Appendix. Area and sweep-rate scaling of the random pitting potential

A.1 Premises and conventions

A metal pad of exposed area A is immersed in an electrolyte, and its potential E is raised until it pits. E is measured from a fixed reference and increases in the anodic direction. An event is the nucleation of a pit that goes on to grow, and the pitting potential Eₚ is the value of E at the first event. The survival probability S(E) is the probability that Eₚ > E. The symbol ln denotes the natural logarithm. The derivation rests on four premises.

P1 (uniformity). All parts of the pad have the same potential and the same nucleation rate λ per unit area and time. Temperature and solution composition are constant.

P2 (independence). Events in disjoint regions or disjoint time intervals are independent. In an area ΔA and a short time dt, the probability of one event is λ ΔA dt to first order in dt, and that of two or more is of higher order.

P3 (rate law). The rate is fixed by the instantaneous potential,

λ(E) = g exp(E/b),   (1)

where g and b are positive constants, independent of area and sweep rate. Thus g is the rate at E = 0, and b is the rise in potential that multiplies the rate by e.

P4 (sweep). The pad has no pit at time t = 0, the first event is registered when it occurs, and the potential rises from E₀ at a constant speed s > 0:

E = E₀ + st.   (2)

The value of g depends on the reference. If potentials are rewritten as E′ = E − c, the same physical rate is described by g′ = g exp(c/b), with b unchanged.

A.2 Survival probability

Let P(t) be the probability that no event has occurred up to time t. By P1 and P2, the probability of an event somewhere on the pad between t and t + dt is the sum of the contributions of its parts, Aλ dt, to first order. Survival to t + dt requires survival to t and no event in the following interval. These two conditions are independent, so their probabilities multiply:

P(t + dt) = P(t)(1 − Aλ dt) + o(dt).

Subtracting P(t), dividing by dt and letting dt → 0 gives

dP/dt = −AλP,   P(0) = 1.   (3)

Division by P and integration over time yield ln P = −H, where H is the integral of Aλ from 0 to t. By (2), each time corresponds to one potential, so S(E) = P(t) and dt = dE/s. For E ≥ E₀ it follows that

S(E) = exp[−H(E)],   H(E) = (A/s) ∫ λ(V) dV,   (4)

with the integration variable V running from E₀ to E. An antiderivative of (1) is gb exp(V/b), and therefore

H(E) = (Agb/s)[exp(E/b) − exp(E₀/b)].   (5)

The factor Agb/s is dimensionless, since Ag is a rate and b/s is a time. H grows without bound as E increases, so S tends to zero and the pad pits at a finite potential with probability one.

A.3 Start far below breakdown

Define a characteristic potential E* and a starting parameter ε by

E* = b ln[s/(Agb)],   ε = (Agb/s) exp(E₀/b) = exp[(E₀ − E*)/b].   (6)

Equations (4) and (5) then become

S(E) = exp{ε − exp[(E − E*)/b]},   E ≥ E₀,   (7)

while S = 1 below E₀. A start far below breakdown means that E₀ lies many multiples of b below E*, so that ε ≪ 1. In the limit ε → 0 the survival probability is

S∞(E) = exp{−exp[(E − E*)/b]} = exp[−(Agb/s) exp(E/b)].   (8)

This is the Gumbel distribution for minima, with location E* and scale b.

The error of the limit can be bounded. For E ≥ E₀, comparison of (7) and (8) gives S∞ = S exp(−ε), so the difference S − S∞ equals S[1 − exp(−ε)]. For E < E₀, S is 1 and S∞ lies between exp(−ε) and 1. At every potential, therefore,

0 ≤ S − S∞ ≤ 1 − exp(−ε) ≤ ε.   (9)

A.4 Quantiles and median

Let Q(q) be the potential by which a pad has pitted with probability q, where 0 < q < 1. Setting S = 1 − q in (7) and taking the logarithm gives exp[(Q − E*)/b] = ε − ln(1 − q). A second logarithm gives

Q(q) = E* + b ln[ε − ln(1 − q)].   (10)

The median belongs to q = 1/2, for which −ln(1 − q) = ln 2. In the limit ε → 0 it is Eₘ = E* + b ln(ln 2), or, with (6),

Eₘ = b ln[s ln 2/(Agb)].   (11)

Replacing g by g exp(c/b) lowers (11) by c, as a change of reference requires. An equivalent form of (11) is Aλ(Eₘ)(b/s) = ln 2. The whole sweep up to Eₘ thus accumulates the same H as a stay of duration b/s at Eₘ.

For a finite starting potential, subtraction of (11) from (10) at q = 1/2 leaves

Q(1/2) − Eₘ = b ln(1 + ε/ln 2) ≤ bε/ln 2,   (12)

where the inequality follows from ln(1 + x) ≤ x. A finite start raises the median, because it removes the chance of pitting below E₀. Sections A.5 and A.6 use the limit ε → 0.

A.5 Mean and scatter

Introduce the reduced variable z = (Eₚ − E*)/b. By (8) its survival probability is exp(−eᶻ), and the negative derivative of this is its density,

f(z) = exp(z − eᶻ).

Since df/dz = (1 − eᶻ)f changes sign from positive to negative at z = 0, the most probable pitting potential is E*.

The substitution u = eᶻ turns f dz into exp(−u) du, with u running from 0 to ∞. With angle brackets for the average and Γ for the gamma function, the moment-generating function is, for k > −1,

⟨exp(kz)⟩ = ∫ uᵏ exp(−u) du = Γ(1 + k).

The first and second derivatives of its logarithm at k = 0 are the mean and the variance of z. The expansion ln Γ(1 + k) = −γk + π²k²/12 + O(k³), with Euler's constant γ = 0.5772, gives −γ and π²/6 for them. The mean and the standard deviation of the pitting potential are therefore

⟨Eₚ⟩ = E* − γb,   σ = πb/√6.   (13)

Because ln(ln 2) = −0.3665 lies between −γ and 0, the median lies above the mean and below the most probable value.

A.6 Scaling with area and sweep rate

In (8), area and sweep rate enter through E*, and they leave the scale b unchanged. A change from (A₁, s₁) to (A₂, s₂) therefore translates the distribution along the potential axis without altering its shape. The median, the mean and every quantile move by

ΔE = b ln(s₂/s₁) − b ln(A₂/A₁).   (14)

A tenfold area lowers them by b ln 10, a tenfold sweep rate raises them by the same amount, and multiplying A and s by a common factor has no effect. By (13), the shift per decade is (√6 ln 10)/π = 1.80 times σ, whatever the values of g and b. The slope of Eₘ against ln s gives b, and (11) then gives g = [s ln 2/(Ab)] exp(−Eₘ/b).

At a fixed sweep rate the exponent in (8) is proportional to A, so

S∞(E; A₂) = [S∞(E; A₁)]^(A₂/A₁).   (15)

For a whole-number ratio A₂/A₁, this says that the large pad survives when each of its independent parts of area A₁ survives.

A rigid translation also implies the exponential rate law. To show this, replace (1) by a continuous positive λ(E) whose integral Λ(E) from −∞ to E is finite and grows without bound with E. Equation (4), with E₀ → −∞, becomes S = exp[−(A/s)Λ(E)], so A and s enter as the ratio A/s for any such law. Suppose that multiplying A by an arbitrary r > 0 translates S toward lower potentials by δ(r). Then, for all E,

rΛ(E) = Λ(E + δ(r)).   (16)

Λ has a continuous positive derivative and hence a differentiable inverse, so δ is differentiable and δ(1) = 0. Differentiating (16) with respect to r at r = 1 gives Λ = δ′(1) dΛ/dE. The constant δ′(1) is thus positive. Calling it b and integrating shows that Λ, and with it λ, is proportional to exp(E/b), which is (1).

A.7 Numerical illustration

Consider a model of square Co test pads in a buffered chloride solution. It is assumed to obey P1–P4, with the assumed parameters b = 30 mV and g = 0.001 cm⁻² s⁻¹. The results below belong to this model and are not measured properties of cobalt. The sweeps start at E₀ = 50 mV on the chosen reference scale and run at 1 or 10 mV/s. The pads have sides of 0.01, 0.1 and 1 mm.

For the middle pad at the slower sweep, b/s = 30 seconds and Agb/s = 3.00 × 10⁻⁶. Equation (6) gives E* = 381.5 mV, and (11) gives the median Eₘ = 370.5 mV. By (13) the mean is 364.2 mV and the standard deviation is 38.5 mV. In the limit ε → 0, the quantiles (10) for q = 1/10 and q = 9/10 are 314.0 and 406.5 mV. The medians (11) for all six conditions are:

Side (mm) | Area (cm²) | Eₘ at 1 mV/s (mV) | Eₘ at 10 mV/s (mV)
0.01 | 1 × 10⁻⁶ | 508.7 | 577.7
0.1 | 1 × 10⁻⁴ | 370.5 | 439.6
1 | 0.01 | 232.4 | 301.4

Since ε is proportional to A/s, it is greatest for the largest pad at the slower sweep, where ε = 0.00159. By (12), the finite start raises that median by 0.069 mV and each of the others by less.

In the limit ε → 0, in accordance with (14), each hundredfold increase in area lowers the median by 138.2 mV, and the tenfold increase in sweep rate raises it by 69.1 mV, while σ stays the same. In the same limit, when the slower sweep reaches 232.4 mV, a pad of the largest size has pitted with probability 1/2, whereas by (15) the probability for a middle pad with the same nucleation rate per area is 0.691 %.

Compared with the middle pad at 1 mV/s, the largest pad pits at lower potentials, whereas the smallest pad, or the middle pad swept at 10 mV/s, pits at higher ones. The figure shows the survival probability (8) for these four cases, labeled by side and sweep rate, with b = 30 mV and g = 0.001 cm⁻² s⁻¹ held fixed. The curves have the same shape and differ only by the translation (14), and each crosses S∞ = 1/2 at its tabulated median.

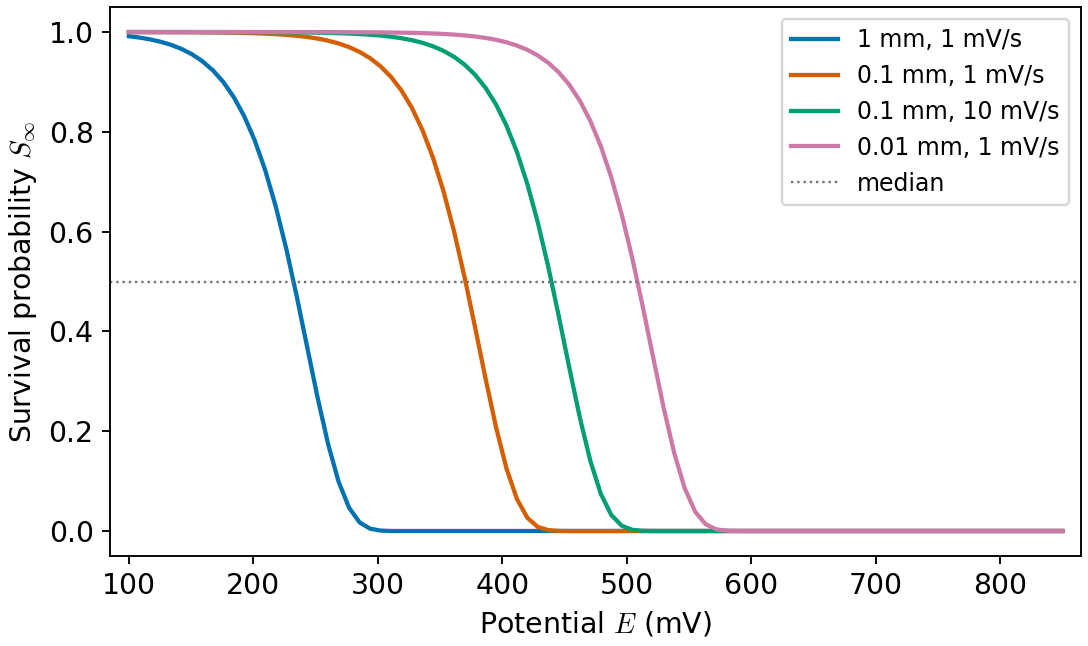

